\paragraph{Problem.}
A Si layer of thickness $h=8$~nm is buried coherently in relaxed (001) Si$_{0.7}$Ge$_{0.3}$, under an unstrained cap of the same alloy with thickness $H$ and a free surface. Model the whole stack as one isotropic medium with the Si constants $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa (compiled values, Oses 2018). Assume a tensile misfit $f=0.012$, a Burgers vector of length $b=0.38$~nm and a core parameter $\alpha=1$; all results belong to this model.

An existing threading dislocation glides without friction on a $\{111\}$ plane, inclined to the interface at an angle $\varphi$ with $\sin^2\varphi=2/3$, and lays down perfect $60^\circ$ misfit lines. The Burgers vector makes an angle $\theta$ with the line and an angle $\lambda$ with the in-plane normal to the line, where $\cos\theta=\cos\lambda=1/2$. Find (a) the stability limits for single and paired lines, (b) the cap thickness at which they exchange order, (c) the state of the layer under caps of 5, 50 and 300~nm, and (d) the thickest layer that a cap can keep stable.

\paragraph{The cap supplies no work.}
The shear modulus is $G=(C_{11}-C_{12})/2=50.9$~GPa and Poisson's ratio is $\nu=C_{12}/(C_{11}+C_{12})=0.279$. The layer carries the biaxial stress $Mf$, with $M=2(1+\nu)G/(1-\nu)=180$~GPa, while cap and substrate carry none. Per unit advance, the thread sweeps an area $h/\sin\varphi$ of the layer under the resolved shear stress $Mf\cos\lambda\sin\varphi$. Stress times area times $b$ gives the work per unit length, the same in both modes:
\begin{equation}
W=Mfbh\cos\lambda=20.5\ \mathrm{eV/nm}.
\end{equation}

\paragraph{The modes differ in their screening length.}
Take as a premise that a line whose field extends from the core radius $b/\alpha$ to a distance $\ell\gg b/\alpha$ has the energy $K\ln(\alpha\ell/b)$ per unit length. Its screw and edge parts add to give
\begin{equation}
K=\frac{Gb^2}{4\pi}\left(\cos^2\theta+\frac{\sin^2\theta}{1-\nu}\right)=4.70\ \mathrm{eV/nm}.
\end{equation}
In the single mode the thread moves through cap and layer and leaves one line at depth $z$, screened by the surface: $\ell=z$. Within the layer its net energy, $K\ln(\alpha z/b)-Mfb(z-H)\cos\lambda$, is concave in $z$ and hence least at an interface. At the upper interface no work is gained, and going below the lower one costs energy without further work. A line that lowers the energy therefore lowers it most at $z=h+H$.

In the paired mode the segment inside the layer bows out and leaves antiparallel lines on the two interfaces. They screen each other: we set $\ell=h$ for each and leave the surface out of their energy. Thus
\begin{equation}
E_s=K\ln\frac{\alpha(h+H)}{b},\qquad E_d=K\ln\frac{\alpha h}{b}+K\ln\frac{\alpha h}{b}=K\ln\frac{\alpha^2h^2}{b^2}.
\end{equation}

\paragraph{(a) Both limits contain one length.}
The force on the thread is $W-E_s$ or $W-E_d$. Setting it to zero and dividing by $Mb\cos\lambda$ gives
\begin{equation}\label{eq:limits}
fh=A\ln\frac{\alpha(h+H)}{b}\quad\text{(single)},\qquad
fh=A\ln\frac{\alpha^2h^2}{b^2}\quad\text{(pair)},
\end{equation}
\begin{equation}
A=\frac{K}{Mb\cos\lambda}=\frac{b\,(1-\nu\cos^2\theta)}{8\pi(1+\nu)\cos\lambda}=0.0220\ \mathrm{nm}.
\end{equation}
A mode lowers the energy when $fh$ exceeds its right-hand side.

\paragraph{(b) Misfit and moduli cancel from the crossover.}
Since the work is shared, the pair has the lower threshold when $E_d<E_s$, that is, when $(\alpha h/b)^2<\alpha(h+H)/b$. This gives
\begin{equation}\label{eq:cross}
H>H^*=\frac{\alpha h^2}{b}-h
=\frac{1\times(8\,\mathrm{nm})^2}{0.38\,\mathrm{nm}}-8\,\mathrm{nm}
=160\ \mathrm{nm}.
\end{equation}

\paragraph{(c) Passing the crossover does not imply relaxation.}
Here $E_d=28.7$~eV/nm exceeds $W$; pairs would need $f>(A/h)\ln(\alpha^2h^2/b^2)=0.0168$. By Eq.~\eqref{eq:limits}, single lines are suppressed once the cap is thicker than
\begin{equation}
H_{\min}=\frac{b}{\alpha}\,e^{fh/A}-h=21.8\ \mathrm{nm}.
\end{equation}
Comparing $W$ with the smaller line energy settles the three cases.
\begin{center}
\begin{tabular}{cccc}
$H$ (nm) & $E_s$ (eV/nm) & cheaper mode & state\\
\hline
5 & 16.6 & single & unstable\\
50 & 23.6 & single & stable\\
300 & 31.5 & pair & stable
\end{tabular}
\end{center}

\paragraph{(d) The benefit of a cap saturates.}
The pair limit does not contain $H$. Its root on the branch $fh/2>A$, where $fh-A\ln(\alpha^2h^2/b^2)$ increases, is $h_d=12.9$~nm. A thicker layer is unstable to pairs whatever its cap. Holding a layer of thickness $h_d$ against single lines takes the cap at which both limits coincide, $H^*(h_d)=428$~nm by Eq.~\eqref{eq:cross}.

The stable region, which lies below both limits in the plane of cap thickness $H$ and layer thickness $h$, widens as the cap thickens until the single-line limit meets the pair limit at $H^*(h_d)$. The crossover curve passes through the same point, and pairs are the cheaper mode to its right; all curves are drawn for $f=0.012$, $b=0.38$~nm and $\alpha=1$. Of the three caps on the 8~nm layer, the thinnest leaves it above the single-line limit, while the thickest takes it past the crossover but leaves it stable.

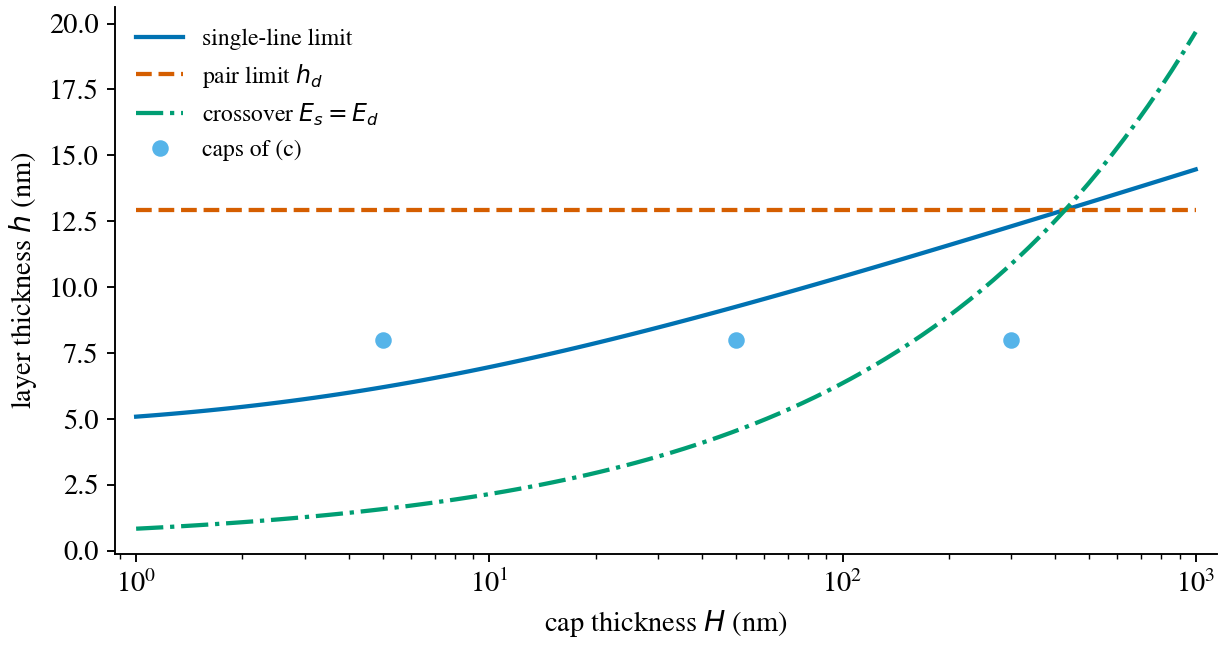

\paragraph{The common $\alpha$ is a premise.}
With separate constants $\alpha_s$ in $E_s$ and $\alpha_d$ in $E_d$, the same comparison yields
\begin{equation}
H^*=\frac{\alpha_d^2}{\alpha_s}\,\frac{h^2}{b}-h.
\end{equation}
For screw lines the image construction fixes their ratio. Two antiparallel screws a distance $s\gg b/\alpha$ apart have the energy $(Gb^2/2\pi)\ln(\alpha s/b)$. A screw at depth $z$ lies $2z$ from its image, and the solid holds half of that pair's energy, so $\alpha_s=2\alpha$. Two lines on a common glide plane are $h/\sin\varphi$ apart, so $\alpha_d=\alpha/\sin\varphi$. Assuming these constants for the $60^\circ$ lines multiplies $h+H^*$ by $1/(2\sin^2\varphi)=3/4$ and halves $h+H_{\min}$. Then $H^*=118$~nm and $H_{\min}=6.91$~nm, and the cheaper mode and the state under each of the three caps are unchanged.